# One electron, shared among Mg⁺ ions

Added one electron to M distant Mg⁺ ions, with fixed nuclei and no interaction between sites. On a single ion it sets the zero. Then I let it spread.

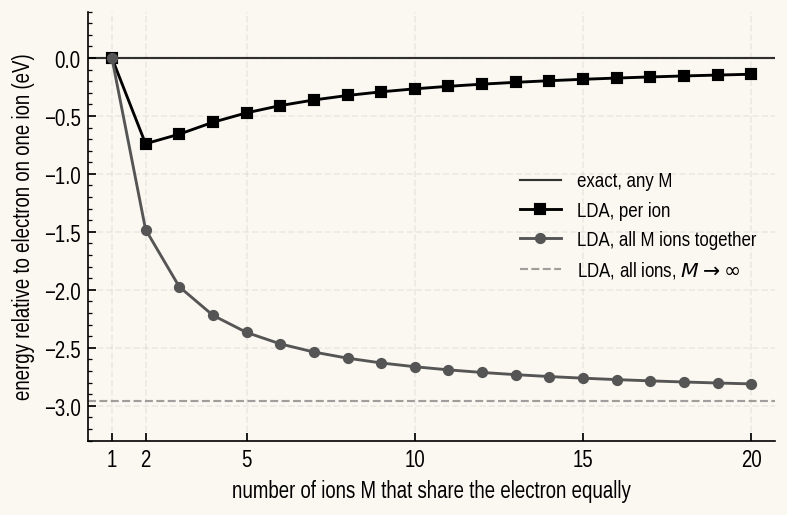

The black squares turn back towards zero after M = 2, but the grey circles keep sinking. What is the electron still losing?

Guess: its net self-repulsion in LDA, relaxation included. A share 1/M costs $(c/2)/M^2$ on each ion, where $c$ is the curvature of energy against occupation. Over M ions that leaves $c/(2M)$, which should be the gap from grey circle to dashed line.

Gap at M = 5: about 0.6 eV. At M = 10: about 0.3 eV. Times M, both give 3 eV, the drop from zero to the dashed line. So the electron sheds half of this cost in the first split, and the rest ever more slowly.

That checks my reading of the shape, not LDA: only the M = 2 point uses a computed occupation (one half), and a parabola supplies the rest. Independent test: the orbital eigenvalue at vanishing occupation, measured from the chord slope, is −0.104 hartree × 27.21 = −2.83 eV. Slightly above the dashed line, so the parabola nearly holds.

To do: test fractional charge on one ion. At M = 20 the error per ion looks harmless; the grey circle above the same tick doesn't.